# Thermal waves in a TiN film on fused silica: which way does the signal move when one parameter changes?

## Question

I am modelling a photothermal measurement of a TiN film on fused silica. A modulated beam delivers a heat flux of amplitude $q$ and angular frequency $\omega=2\pi f$ to the surface, and my signal is the amplitude and phase of the surface temperature oscillation. For a film of thickness $d$ in perfect contact with the substrate I have

$$T(0)=\frac{q}{k_1s_1}\,\frac{1+R\exp(-2s_1d)}{1-R\exp(-2s_1d)},\qquad s_1=\sqrt{\frac{i\omega}{D_1}},\qquad R=\frac{e_1-e_2}{e_1+e_2}.\tag{1}$$

Index 1 is the film and index 2 the substrate. Here $k$ is the thermal conductivity, $C$ the heat capacity per volume, $D=k/C$ the diffusivity and $e=\sqrt{kC}$ the effusivity.

I use a model system with the following assumed round values, so the results describe this model and are not data for either material.

| Layer | Assumed $k$ in W/(m K) | Assumed $C$ in J/(cm³ K) |
|---|---|---|
| Film | 20 | 3 |
| Substrate | 1.5 | 1.5 |

My working point is $d$ = 100 nm, $f$ = 1 MHz and $q$ = 1000 W/cm².

What happens to the amplitude and phase if I raise one of $d$, $C_1$, $k_1$, $e_2$ or $f$ by 10 %, or if the contact is not perfect? The prefactor goes as $k_1^{-1/2}$, so should I expect a strong dependence on the film conductivity? How can I predict the signs before computing, and do they survive a thicker film or another substrate?

## Answer

At your working point the film acts mainly as a heat capacity lying on the substrate. Raising any of your five parameters lowers the amplitude. The substrate effusivity has the largest effect, a drop of 6.3 %, and the film conductivity the smallest, a drop of 0.12 %. The phase lag shrinks when $e_2$ rises and grows when any of the other four rises. The small contact resistance assumed in section 5 raises the amplitude and reduces the lag.

### 1. Premises and the working point

The results rest on these premises:

- The heating is uniform across the surface, so heat flows along the depth $x$. The film fills $0<x<d$ and the substrate all of $x>d$.
- Fourier's law holds, with constant $k$ and $C$ in each layer.
- The flux is deposited at $x=0$, and the surface loses no heat.
- The oscillation has reached its periodic state, $\mathrm{Re}[T(x)\exp(i\omega t)]$, with $q$ real and $\sqrt i=(1+i)/\sqrt2$. The phase is $\varphi=\arg T(0)$, so a negative change of $\varphi$ means more lag.

In each layer the heat equation is $i\omega CT=kT''$. Its solutions are $\exp(\pm sx)$, with $s=(1+i)/\mu$ and the diffusion length $\mu=\sqrt{2D/\omega}$. For a wave decaying into the depth, the ratio of temperature to flux $j=-kT'$ is the thermal impedance of the medium,

$$Z_n=\frac1{k_ns_n}=\frac1{e_n\sqrt{i\omega}},\qquad n=1,2.$$

The substrate carries just the decaying wave. The film carries that wave and its reflection,

$$T(x)=a\left\{\exp(-s_1x)+R\exp[-s_1(2d-x)]\right\}.$$

Let $Z_L$ be the ratio $T/j$ at the bottom of the film. Evaluating it gives $Z_L=Z_1(1+R)/(1-R)$. Perfect contact makes $T$ and $j$ continuous, so $Z_L=Z_2$, which gives your $R$. The condition $j(0)=q$ then fixes $a$ and yields (1).

Define $Z=T(0)/q$, $u=s_1d$ and $h=\tanh u$. Eliminating $R$ from (1) in favour of $Z_L$ gives

$$Z=Z_1\,\frac{Z_L+Z_1h}{Z_1+Z_Lh}.\tag{2}$$

For perfect contact, with the effusivity ratio $b=e_2/e_1$, this is

$$Z=Z_2\,\frac{1+bh}{1+h/b}.\tag{3}$$

Your values give $b$ = 0.194 and $R$ = 0.676, with diffusion lengths $\mu_1$ = 1.46 µm and $\mu_2$ = 0.564 µm. The bare substrate would oscillate with an amplitude of 2.66 K and a phase of $-\pi/4$. With the film, (1) gives 1.92 K and −58.9°.

### 2. A picture to reason with

The ratio $d/\mu_1$ is 0.0686, so start by giving the film a single temperature. The incoming heat is either stored in the film or passed to the substrate:

$$q=i\omega C_1d\,T+\frac{T}{Z_2}.$$

Solving for $T/q$,

$$Z\approx\frac{Z_2}{1+g},\qquad g=(1+i)\gamma,\qquad \gamma=\frac{C_1d}{e_2}\sqrt{\frac\omega2}=\frac{C_1d}{C_2\mu_2}.\tag{4}$$

The number $\gamma$ compares the heat capacity of the film with that of one diffusion length of substrate. For small $\gamma$ the substrate takes the heat and the phase tends to $-\pi/4$. For large $\gamma$ the film stores it, $Z$ tends to $1/(i\omega C_1d)$, and the phase tends to $-\pi/2$. In between, $\varphi=-\pi/4-\arctan[\gamma/(1+\gamma)]$, so **within (4), a change that raises $\gamma$ increases the lag**.

Here $\gamma$ = 0.354, and (4) gives 1.90 K and −59.7°.

To find what the single temperature leaves out, note that $u=bg$, and that $g$ does not contain $k_1$. Expanding (3) in $b$ at fixed $g$ gives

$$\frac{Z}{Z_2}=\frac1{1+g}+b^2g\,\frac{1+g+g^2/3}{(1+g)^2}+O(b^4).\tag{5}$$

Since $b^2gZ_2=d/k_1$, the second term is the thermal resistance of the film multiplied by a weight that tends to 1 for small $g$. At your working point its modulus is 1.9 % of the first term. The conductivity enters through this correction, and the leading term is free of it.

### 3. The predictions

For a parameter $p$, with the other four held fixed, define the complex sensitivity

$$S_p=\frac{\partial\ln Z}{\partial\ln p}.$$

Because $\ln Z=\ln|Z|+i\varphi$, the real part describes the amplitude and the imaginary part the phase in radians. If $S_p$ is treated as constant over a step $p\to mp$, the amplitude is multiplied by $m^{\mathrm{Re}\,S_p}$ and the phase shifts by $\mathrm{Im}\,S_p\,\ln m$. I write $S_d$, $S_C$, $S_k$, $S_e$ and $S_\omega$ for $p=d$, $C_1$, $k_1$, $e_2$ and $\omega$, and abbreviate $N=|1+g|^2=1+2\gamma+2\gamma^2$.

**A thicker film, or a larger film heat capacity.** More heat is needed per kelvin, so the amplitude should fall. The number $\gamma$ rises, so the lag should grow. Both parameters enter (4) through the product $C_1d$, which gives

$$S_d\approx S_C\approx-\frac g{1+g}=-\frac{\gamma(1+2\gamma)+i\gamma}{N}.\tag{6}$$

Both parts are negative, as expected. The factor $g/(1+g)$ is the complex fraction of the incoming flux that is stored in the film. The predicted amplitude exponent is −0.309.

**A larger substrate effusivity.** The substrate accepts more heat per kelvin, so the amplitude should fall. This time $\gamma$ falls, so the lag should shrink. From (4),

$$S_e\approx-\frac1{1+g}=-\frac{1+\gamma-i\gamma}{N}.\tag{7}$$

The real part is negative and the imaginary part positive. The factor $1/(1+g)$ is the fraction of the flux that reaches the substrate, and the predicted amplitude exponent is −0.691.

**A higher frequency.** Each half cycle delivers less heat, and the substrate impedance falls as $\omega^{-1/2}$. In addition $\mu_2$ shrinks, so $\gamma$ grows as $\omega^{1/2}$, which acts like a thicker film. The amplitude should fall faster than $\omega^{-1/2}$ and the lag should grow:

$$S_\omega\approx-\frac12-\frac{g}{2(1+g)}.\tag{8}$$

The predicted amplitude exponent is −0.655.

**A larger film conductivity.** For small $g$, the film resistance adds a temperature drop in phase with the flux, which raises the amplitude and pulls the phase towards zero. Raising $k_1$ removes part of that drop. The amplitude should therefore fall and the lag should grow, both by little, because the change acts on the correction term of (5). With $b^2\propto1/k_1$, to leading order in $b^2$,

$$S_k\approx-b^2g\,\frac{1+g+g^2/3}{1+g}=-b^2\gamma\left[1-\frac{2\gamma^2}{3N}+i\left(1+\frac{2\gamma^2(1+2\gamma)}{3N}\right)\right].\tag{9}$$

Since $N>2\gamma^2$, both parts are negative for every $\gamma$. The predicted amplitude exponent is −0.0127, against the $-1/2$ that the prefactor of (1) suggests.

### 4. The calculation

The table compares the predictions (6) to (9) with the result of evaluating (1) before and after a rise of 10 % in one parameter.

| Raised | Amplitude change, predicted (%) | Amplitude change from (1) (%) | Phase change, predicted (°) | Phase change from (1) (°) |
|---|---|---|---|---|
| $d$ | −2.90 | −2.90 | −0.988 | −0.915 |
| $C_1$ | −2.90 | −3.02 | −0.988 | −0.995 |
| $k_1$ | −0.121 | −0.116 | −0.0779 | −0.0722 |
| $e_2$ | −6.37 | −6.35 | 0.988 | 1.04 |
| $f$ | −6.05 | −6.02 | −0.494 | −0.454 |

All ten signs agree, and every prediction has a relative error below a tenth. The heat capacity of the film moves the amplitude 26 times as much as its conductivity does.

The sensitivities can also be found without assuming a thin film. Differentiate the logarithm of the fraction in (3) with respect to $\ln u$ and $\ln b$, and call the results $A$ and $B$:

$$A=\frac{u\,(b^2-1)(1-h^2)}{(1+bh)(b+h)},\qquad B=\frac{bh}{1+bh}+\frac{h}{b+h}.$$

The parameters enter through $u=d\sqrt{i\omega C_1/k_1}$, $b=e_2/\sqrt{k_1C_1}$ and $Z_2=1/(e_2\sqrt{i\omega})$. The chain rule then gives

$$S_d=A,\quad S_C=\frac{A-B}2,\quad S_k=-\frac{A+B}2,\quad S_e=B-1,\quad S_\omega=\frac{A-1}2.\tag{10}$$

These relations settle the question about the prefactor. It does contribute $-1/2$ to $\mathrm{Re}\,S_k$. But a larger $k_1$ also raises $R$ and shortens the film in units of $\mu_1$, and the reflection factor in (1) contributes +0.487. The sum is −0.0128.

They also give $S_d=S_C-S_k$, which explains why the first two rows of the table differ. A thicker film adds resistance as well as heat capacity, and the resistance offsets a small part of the effect.

### 5. Imperfect contact

Now let the temperature drop by $r_b\,j(d)$ across the interface, with an assumed contact resistance $r_b$ = 1.0 × 10⁻⁸ m² K/W. The flux is still continuous, so $Z_L=Z_2+r_b$.

**Reasoning.** The path into the substrate gets harder, so the amplitude should rise. The added impedance is real, so for small $r_b$ it should also reduce the lag. Replace $Z_2$ by $Z_2+r_b$ in the heat balance that led to (4), and expand to first order in $r_b$:

$$\Delta\ln Z\approx\frac{r_b}{Z_2(1+g)}=r_b\,e_2\sqrt{\frac\omega2}\;\frac{1+2\gamma+i}{N}.\tag{11}$$

Both parts are positive. The prediction is an amplitude change of +2.34 % and a phase change of +0.777°.

**Calculation.** Equation (2) with $Z_L=Z_2+r_b$ gives +2.33 % and +0.702°.

The complex factor $1+2\gamma+i$ in (11) is the same as in (6). For a film at a single temperature, and to first order in $r_b$, a contact resistance therefore has the same effect as a change of thickness

$$\Delta d=-\frac{r_b\,e_2^2}{C_1}.$$

The frequency has cancelled, so within this approximation a frequency sweep cannot tell the two apart. For the model the predicted apparent loss of thickness is 7.50 nm.

To check this, take the signal from (2) with the contact resistance included and ask which thickness reproduces it in (1). Matching the amplitude gives a film too thin by 7.69 nm, and matching the phase gives one too thin by 7.22 nm.

### 6. Do the signs survive?

Return to perfect contact. Differentiating (1) directly gives a second form of the thickness sensitivity,

$$S_d=-\frac{4Ru\exp(-2u)}{1-R^2\exp(-4u)}.\tag{12}$$

Its sign can change through $R$, or through the phase of the round-trip factor $\exp(-2u)$.

#### Another substrate

**Reasoning.** Expression (12) is odd in $R$. The thickness has no effect when $e_1=e_2$, and its effect reverses when $R$ is replaced by $-R$. For a thin film, with $|u|(b+1/b)\ll1$, expanding $A$ gives

$$S_d=\left(b-\frac1b\right)u-\left(b^2-\frac1{b^2}\right)u^2+O(u^3).\tag{13}$$

In the first-order term, $bu=d/(k_1Z_2)$ is the resistance of the film and $u/b=g$ is its heat storage. Storage wins for $b<1$ and resistance for $b>1$. On a substrate of higher effusivity than the film, a thicker film should thus raise the amplitude and reduce the lag.

**Calculation.** Give the substrate an assumed conductivity of 150 W/(m K) and keep its heat capacity. Then $b$ = 1.94 and $R$ = −0.319. For a film 10 % thicker, (13) predicts changes of +0.93 % in amplitude and +0.35° in phase. Equation (1) gives +0.95 % and +0.38°. Both signs are opposite to those on your original substrate.

#### A much thicker film

**Reasoning.** Go back to the original substrate and put $y=2d/\mu_1$, so that $2u=(1+i)y$. Keeping a single reflection amounts to replacing the denominator of (12) by 1. For $R>0$ the quantity $-S_d$ then has the phase $\pi/4-y$. Its imaginary part first changes sign at $y=\pi/4$ and its real part at $y=3\pi/4$. The phase response should therefore reverse near $d=\pi\mu_1/8$, which is 572 nm. The amplitude response should reverse near $d=3\pi\mu_1/8$, which is 1.716 µm.

**Calculation.** With $\lambda=-\ln R$, equation (12) becomes $S_d=-2u/\sinh(2u+\lambda)$. Separating real and imaginary parts,

$$S_d=-y\,\frac{(P+Q)+i(P-Q)}{P^2+Q^2},\qquad P=\sinh(y+\lambda)\cos y,\quad Q=\cosh(y+\lambda)\sin y.$$

The phase response reverses where $P=Q$, that is, where $\tan y=\tanh(y+\lambda)$. The first root lies below $\pi/4$ and corresponds to $d$ = 485 nm. There the lag passes through a maximum, with $\varphi$ = −71.0°.

The amplitude response reverses where $P=-Q$, that is, where $\tan y=-\tanh(y+\lambda)$. The first root lies between $3\pi/4$ and $\pi$ and corresponds to $d$ = 1.719 µm. There the amplitude passes through a minimum, 8.6 % below its value $q|Z_1|$ for an infinitely thick film.

The single-reflection estimate is closer for the second thickness. The term dropped from the denominator of (12) has modulus $R^2\exp(-2y)$, which is 0.12 at the first reversal and 0.0041 at the second.

#### A much higher frequency

**Reasoning.** When $d\gg\mu_1$ the reflected wave dies out and $Z$ tends to $Z_1=1/\sqrt{i\omega k_1C_1}$. Then $S_k$, $S_C$ and $S_\omega$ tend to $-1/2$, while $S_d$ and $S_e$ tend to zero. Your argument from the prefactor is correct in this limit. Raising the frequency far enough should therefore make the film conductivity more important than the substrate.

**Calculation.** At 100 MHz the ratio $d/\mu_1$ is 0.686, and (10) gives the following values, with imaginary parts in radians.

| Sensitivity | Real part, 1 MHz | Imaginary part, 1 MHz | Real part, 100 MHz | Imaginary part, 100 MHz |
|---|---|---|---|---|
| $S_d$ | −0.297 | −0.165 | −0.535 | 0.365 |
| $S_C$ | −0.310 | −0.179 | −0.755 | 0.116 |
| $S_k$ | −0.0128 | −0.0138 | −0.220 | −0.248 |
| $S_e$ | −0.677 | 0.193 | −0.0249 | 0.132 |
| $S_\omega$ | −0.648 | −0.0826 | −0.767 | 0.182 |

The amplitude sensitivity to $k_1$ has grown by a factor of 17, and $k_1$ now outweighs $e_2$ in both amplitude and phase. At the same flux the amplitude itself has fallen to 0.0550 K.

The sensitivities (10) are functions of $u$ and $b$, and $u\propto d\sqrt\omega$. The last two columns therefore also describe a film of 1 µm at 1 MHz. That thickness lies between the two reversals found above, which is why $\mathrm{Im}\,S_d$ has become positive while $\mathrm{Re}\,S_d$ is still negative.

The amplitude sensitivities $\mathrm{Re}\,S_p$ from (10) for $p=d$, $C_1$, $k_1$ and $e_2$ are plotted against the film thickness at $f$ = 1 MHz, for perfect contact with the original substrate. At your working point of 100 nm the substrate effusivity dominates, the curves for $d$ and $C_1$ nearly coincide, and the conductivity hardly matters. In a thicker film $\mathrm{Re}\,S_d$ changes sign at 1.719 µm and then dies away, as does $\mathrm{Re}\,S_e$, while $\mathrm{Re}\,S_C$ and $\mathrm{Re}\,S_k$ approach the $-1/2$ of the prefactor.

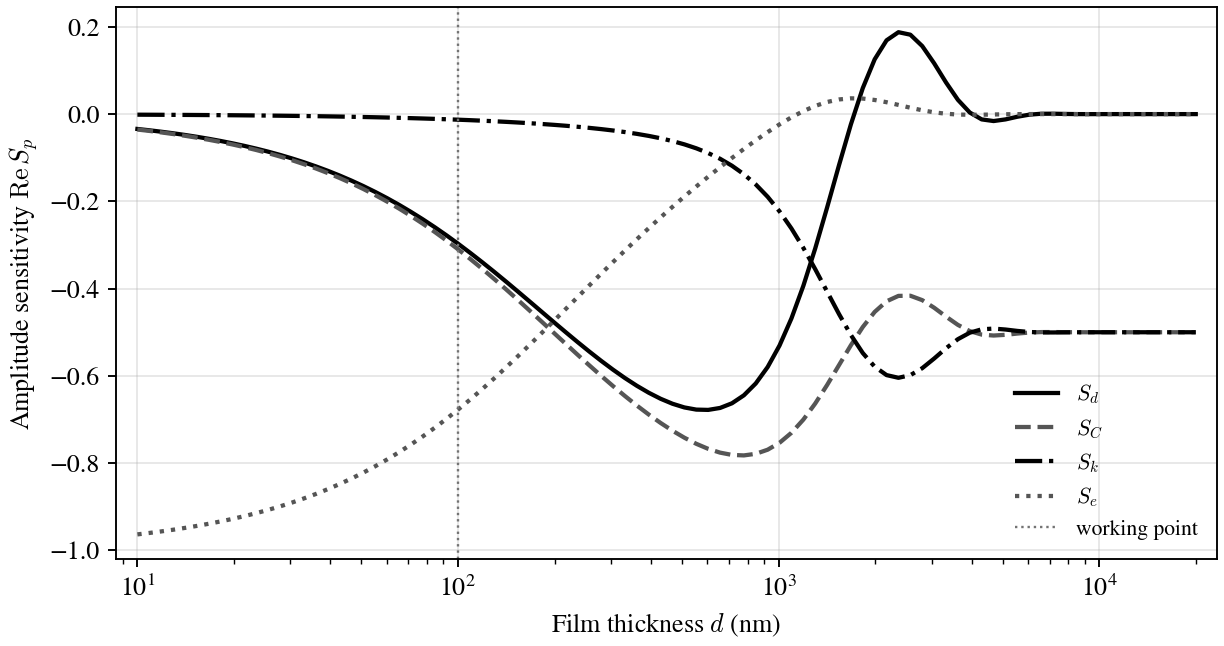

### 7. Changes that produce no response

Two combined changes leave (1) the same at every frequency.

First, multiply $k_2$ by any positive factor $m$ and divide $C_2$ by it. The substrate enters (1) through $e_2=\sqrt{k_2C_2}$, which is unchanged. Taken separately, $k_2$ and $C_2$ each have the sensitivity $S_e/2$.

Second, multiply $d$ and $k_1$ by $m$ and divide $C_1$ by it. Both $e_1$ and $u$ are unchanged, and so is $Z$. This is the finite form of the relation $S_d+S_k-S_C=0$.

The film therefore enters the signal through two combinations, its heat capacity per area $C_1d$ and its resistance $d/k_1$. At your working point the signal responds mainly to the first, and at the higher frequency it responds to both. To obtain $d$, $C_1$ and $k_1$ separately from (1), you must supply one of the three independently.